# Reading a decay width from an energy scan

The electronic width $\Gamma_{ee}$ of a vector resonance is the rate of its decay to $e^+e^-$. It can be found by counting decays: the electronic fraction times the total width $\Gamma$. A scan of $e^+e^-\to\mu^+\mu^-$ through the resonance mass $M$ offers a second route, which uses a position on the energy axis.

The curves are tree-level model results for $M=3000$ MeV, with constant $\Gamma$ and a resonance that reaches leptons only by mixing with the photon.

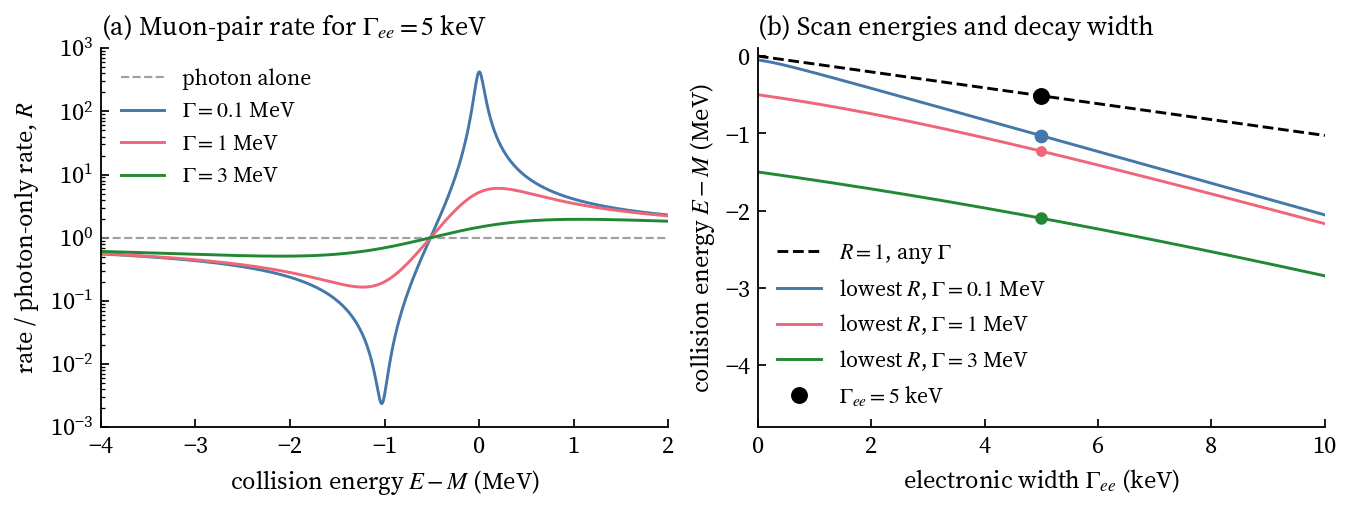

## A crossing that ignores the total width

In panel (a), find the point where all three coloured curves pass through the photon-only line. Call its distance below $M$ $\delta$.

Close to the resonance, with $\varepsilon=E-M$, the photon and resonance amplitudes add to give

$$R\simeq\frac{(\varepsilon+\Delta)^2+\Gamma^2/4}{\varepsilon^2+\Gamma^2/4},\qquad \Delta=\frac{3\Gamma_{ee}}{2\alpha},$$

where $\alpha\approx1/137$. Numerator and denominator contain the same $\Gamma^2/4$, so $R=1$ requires only that $\varepsilon$ lie midway between $-\Delta$ and $0$. Hence $\delta=\Delta/2$, and

$$\Gamma_{ee}=\frac{4\alpha}{3}\,\delta .$$

Each 0.1 MeV of $\delta$ stands for about 1 keV of electronic width. Convert your reading and compare it with the title of panel (a). The dashed line in panel (b) is this conversion drawn as a graph; its steepness, $3/(4\alpha)\approx103$, is fixed by the strength of electromagnetism alone.

## What the minimum measures

The solid curves in panel (b) start at different heights on the left edge, each near $-\Gamma/2$. The energy of lowest rate therefore mixes both widths. It lies at $-\Delta$ only when $\Gamma\ll\Delta$. Applied to the green marker, near $-2.1$ MeV, that narrow-resonance rule would give $\Gamma_{ee}\approx10$ keV, twice the value used.

In an experiment, beam-energy spread and photon radiation reshape the scan, so both effects must be corrected for before $\delta$ is converted.